Jahn–Teller active modes and the linear-molecule exception

1. Premises

The nuclei of a molecule are clamped near a reference configuration with point group G. Their displacements, with overall translations and rotations removed, are described by real, mass-weighted normal coordinates Q = (Q₁, Q₂, …). An operation R of G sends Q to M(R)Q, where M(R) is a real orthogonal matrix. Electronic terms carry capital labels and vibrations lower-case labels. We make three assumptions.

(i) The electronic Hamiltonian H(Q), including the nuclear repulsion, can be expanded in powers of Q and contains neither spin operators nor a magnetic field. It is therefore a real operator, and the total spin and its projection can be held fixed.

(ii) Applying R to electrons and nuclei together leaves the Hamiltonian unchanged:

R H(Q) R⁻¹ = H(M(R)Q).   (1)

(iii) H(0) has an isolated level of orbital degeneracy d > 1. Its representation Γ is irreducible over the complex numbers and is real: there are real orthonormal states ψ₁, …, ψ_d with Rψ_j = Σ_i D_ij(R)ψ_i, where D(R) is real and orthogonal. The character is χ(R) = Tr D(R).

2. The selection rule

By degenerate perturbation theory, the energy shifts to first order in Q are the eigenvalues of the d × d matrix

W(Q) = Σ_a Q_a V^a,   (V^a)_ij = ⟨ψ_i| ∂H/∂Q_a |ψ_j⟩,   (2)

with the derivative taken at Q = 0. This matrix is Hermitian because H is Hermitian, and real because H and the states are real. Hence W is symmetric.

Take the matrix elements of the linear part of (1). Orthogonality of D gives R⁻¹ψ_j = Σ_l D_jl ψ_l, so that

D(R) W(Q) D(R)ᵀ = W(M(R)Q).   (3)

The operation X → DXDᵀ takes symmetric matrices into symmetric matrices. It defines a representation of G of dimension d(d + 1)/2, called the symmetrised square [Γ²]. Equation (3) says that the linear map Q → W(Q), from the displacements into the space of [Γ²], commutes with the action of the group.

Restrict Q to one set of modes spanning a representation γ that is irreducible over the real numbers. By (3), the displacements with W(Q) = 0 form an invariant subspace, which must be either the whole set or zero. In the first case the modes do not couple. In the second the map is one-to-one, and its image is a copy of γ inside [Γ²]. This proves the rule:

Linear vibronic coupling to a mode of species γ can be nonzero only if γ is contained in [Γ²].

The rule is a necessary condition; it does not fix the size of an allowed coupling.

A totally symmetric matrix obeys DXDᵀ = X and so commutes with every D(R). By Schur's lemma it is a multiple of the unit matrix. The totally symmetric species thus occurs once in [Γ²], and its modes shift the level without splitting it.

For any other species, the trace of (3) shows that Tr W(Q) is an invariant linear function of Q, which must vanish. A nonzero, traceless symmetric matrix has both positive and negative eigenvalues. If such a mode couples, the level splits and its lowest branch falls in proportion to the displacement. An elastic energy quadratic in Q cannot offset this fall at small Q, so the reference configuration is not a minimum. The Jahn–Teller active species are therefore those of [Γ²] other than the totally symmetric one.

3. The character of the symmetrised square

On the space of all d × d matrices, X → DXDᵀ reads X_ij → Σ_kl D_ik D_jl X_kl. The projector onto symmetric matrices is X → (X + Xᵀ)/2. The product of the two operations has the elements (D_ik D_jl + D_il D_jk)/2, and its trace is the character of [Γ²]. Setting k = i and l = j and summing gives

χ_[Γ²](R) = ½ Σ_ij (D_ii D_jj + D_ij D_ji) = ½ [χ(R)² + χ(R²)],   (4)

where D(R)² = D(R²) has been used. For a finite group of order |G| with real irreducible representations, character orthogonality gives the multiplicity

n_γ = (1/|G|) Σ_R χ_γ(R) χ_[Γ²](R).   (5)

By Schur's lemma, each set of modes of species γ then has n_γ independent coupling constants.

4. Cubic and tetragonal groups

The table gives the characters of Td, the class of R² for each class of R, and the results of (4). The last row holds for both T₁ and T₂, since their characters differ by sign alone and agree on the classes of R².

Class of R      E    8C₃   3C₂   6S₄   6σd
Class of R²     E    C₃    E     C₂    E
A₁              1    1     1     1     1
A₂              1    1     1    −1    −1
E               2   −1     2     0     0
T₁              3    0    −1     1    −1
T₂              3    0    −1    −1     1
[E²]            3    0     3     1     1
[T²]            6    0     2     0     2

For example, (5) gives the multiplicity of t₂ in [T²] as (18 + 0 − 6 + 0 + 12)/24 = 1. The full reductions are

[E²] = a₁ + e,   [T₁²] = [T₂²] = a₁ + e + t₂.   (6)

The ordinary product T × T has the characters (9, 0, 1, 1, 1) and contains t₁ as well. That component consists of the antisymmetric matrices, so a t₁ mode has no linear coupling.

The group O is isomorphic to Td, with C₄ in place of S₄ and C₂′ in place of σd, and Oh is the direct product of O with the inversion group. Inversion is represented by plus or minus the unit matrix and leaves DXDᵀ equal to X. For terms of either parity in Oh, therefore,

[E²] = a₁g + eg,   [T₁²] = [T₂²] = a₁g + eg + t₂g.   (7)

In D₄, on the classes (E, 2C₄, C₂, 2C₂′, 2C₂″), the E term has χ(R) = (2, 0, −2, 0, 0) and χ(R²) = (2, −2, 2, 2, 2). Equation (4) gives (3, −1, 3, 1, 1). This is the sum of a₁ = (1, 1, 1, 1, 1), b₁ = (1, −1, 1, 1, −1) and b₂ = (1, −1, 1, −1, 1). Adding inversion as before, we have in D₄h

[E²] = a₁g + b₁g + b₂g.   (8)

5. Linear molecules

Every linear molecule has the symmetry C∞v. This is a subgroup of D∞h, so a coupling forbidden in C∞v is forbidden in D∞h too. A degenerate term with axial orbital angular momentum ±Λħ, Λ ≥ 1, has χ = 2 cos Λφ for a rotation through φ about the axis, and χ = 0 for a reflection σv, whose square is the identity. Equation (4) gives

χ_[Γ²](φ) = ½ (4 cos²Λφ + 2 cos 2Λφ) = 1 + 2 cos 2Λφ,   χ_[Γ²](σv) = 1.

Thus [Γ²] is Σ⁺ plus the doubly degenerate species with angular momentum 2Λ. In particular,

[Π²] = Σ⁺ + Δ.   (9)

Each of the N atoms contributes an axial displacement, σ⁺, and a transverse pair, π. Removing the translations (σ⁺ + π) and the two rotations (π) leaves the vibrations (N − 1)σ⁺ + (N − 2)π. The σ⁺ stretches are totally symmetric and do not split the level. The π bends have angular momentum 1, which differs from both 0 and 2Λ, so they have no linear coupling. No vibration of a linear molecule splits the term in first order.

The effective matrix of second-order perturbation theory is also real and symmetric, and it obeys (3), since it is built from H and the eigenspaces of H(0). For one bending pair (Qx, Qy), the quadratic products span [π²] = σ⁺ + δ. The σ⁺ function is ρ² = Qx² + Qy², and the δ pair is (Qx² − Qy², 2QxQy). These match the two parts of (9). In a basis of Π states transforming as x and y, the second-order matrix U therefore has two constants, k and g:

U_xx = ½kρ² + ½g(Qx² − Qy²),
U_yy = ½kρ² − ½g(Qx² − Qy²),
U_xy = gQxQy.

Because (Qx² − Qy²)² + (2QxQy)² = ρ⁴, its eigenvalues are

U± = ½(k ± g)ρ².   (10)

This quadratic splitting is the Renner–Teller coupling. Both branches have zero slope at ρ = 0, and the linear configuration is stable against this bend if k > |g|. A polynomial of degree n in Qx and Qy carries angular momenta no larger than n, so for general Λ the splitting cannot begin below order 2Λ.

6. The ²T₂ term of tetrahedral CH₄⁺

The five classes of Td leave 5, 2, 1, 1 and 3 atoms in place. Multiplying by the characters of a vector, which are those of T₂, gives (15, 0, −1, −1, 3) for all displacements. Subtracting the translations (t₂) and rotations (t₁) leaves (9, 0, 1, −1, 3), which reduces to a₁ + e + 2t₂. By (6), the e pair and both t₂ triples are Jahn–Teller active, each with one coupling constant.

Take the S₄ axes as x, y and z, and let the electronic states transform as these coordinates. A symmetric matrix transforms as its quadratic form. The forms (2z² − x² − y²)/2 and √3(x² − y²)/2 span e, and define the components θ and ε. The forms 2yz, 2zx and 2xy span t₂ and transform as x, y and z. We use dimensionless coordinates q = Q√(ω/ħ), where ω is the angular frequency of the mode, and label the t₂ triples n = 1, 2. Then

W_xx = F_e(−qθ + √3 qε)/2,   W_yy = F_e(−qθ − √3 qε)/2,   W_zz = F_e qθ,
W_yz = Σ_n F_n q_nx,   W_zx = Σ_n F_n q_ny,   W_xy = Σ_n F_n q_nz.   (11)

We define a model whose potential matrix is (11) plus the harmonic energy ½ Σ_a ħω_a q_a², common to the three states. The reference bond length is chosen so that the a₁ force vanishes, and the energy zero is the undistorted level.

The lowest eigenvalue of W is the minimum of cᵀWc over real unit vectors c. Write cᵀWc = Σ_a q_a v_a(c). Minimising the total energy over q first gives q_a = −v_a/(ħω_a) and the energy −Σ_a v_a²/(2ħω_a). With s = cx²cy² + cy²cz² + cz²cx², equation (11) gives Σv_a² = F_e²(1 − 3s) for the e pair and Σv_a² = 4F_n²s for each t₂ triple. The energy is therefore

E(c) = −(1 − 3s)E_e − 3sE_t,
E_e = F_e²/(2ħω_e),   E_t = Σ_n 2F_n²/(3ħω_n).   (12)

Both s and 1 − 3s are non-negative, being proportional to sums of squares. Since (12) is linear in s, for E_e ≠ E_t the minimum lies at one end of the range 0 ≤ s ≤ 1/3.

At s = 0, c lies along one of the three axes, which gives three equivalent D₂d structures of energy −E_e. For c along z, the displacement is qθ = −F_e/(ħω_e), and W = E_e diag(1, 1, −2). The term splits into ²B₂ and, higher by 3E_e, ²E.

At s = 1/3, c lies along one of the four bonds, which gives four equivalent C₃v structures of energy −E_t. For c = (1, 1, 1)/√3, each component of triple n equals −2F_n/(3ħω_n).

For the numerical illustration, take the assumed vibrational quanta ħω_e = 0.20 eV, ħω₁ = 0.15 eV and ħω₂ = 0.40 eV, and the assumed coupling constants F_e = 0.60 eV, F₁ = 0.35 eV and F₂ = 0.30 eV. Equation (12) gives E_e = 0.900 eV. The two t₂ triples contribute 0.544 eV and 0.150 eV, so that E_t = 0.694 eV.

Since E_e > E_t, the lowest surface of this model has its global minima at the three D₂d structures, 0.206 eV below the C₃v structures. The minimum with its S₄ axis along z lies at qθ = −3, where the ²E level is 2.70 eV above the ²B₂ ground level.

The tetragonal and trigonal distortions are compared in the figure, which follows the energies of the model, with the constants above, along the straight lines from the tetrahedron through a D₂d and a C₃v structure, as functions of the distance q = (Σ_a q_a²)^½. On both lines the term splits linearly into a rising orbital doublet and a falling nondegenerate branch. The harmonic energy halts the fall at −E_e = −0.900 eV for the tetragonal distortion, at q = 3, and at the higher value −E_t = −0.694 eV for the trigonal one, at q = 2.83.

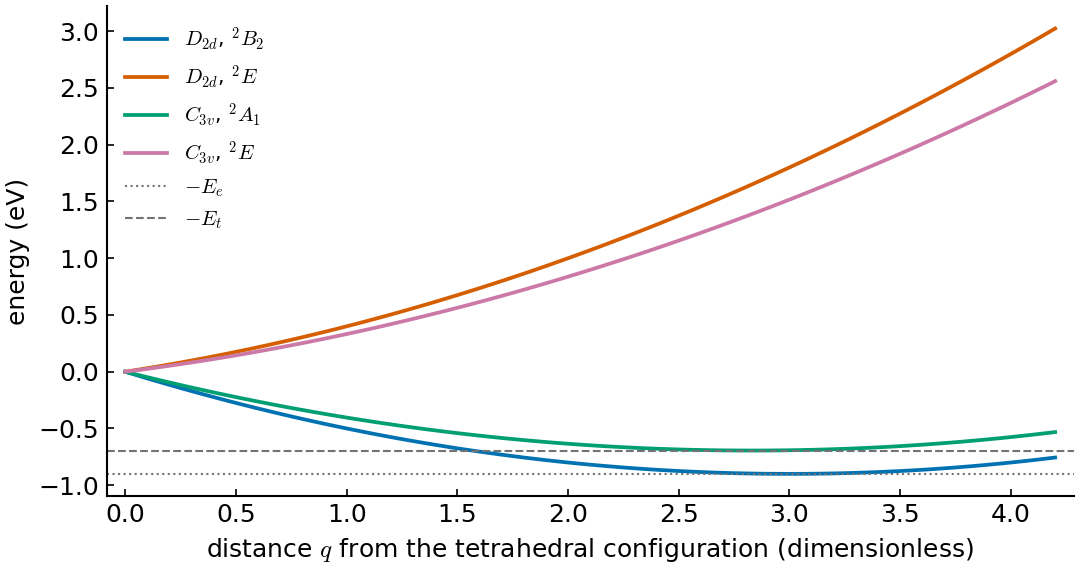

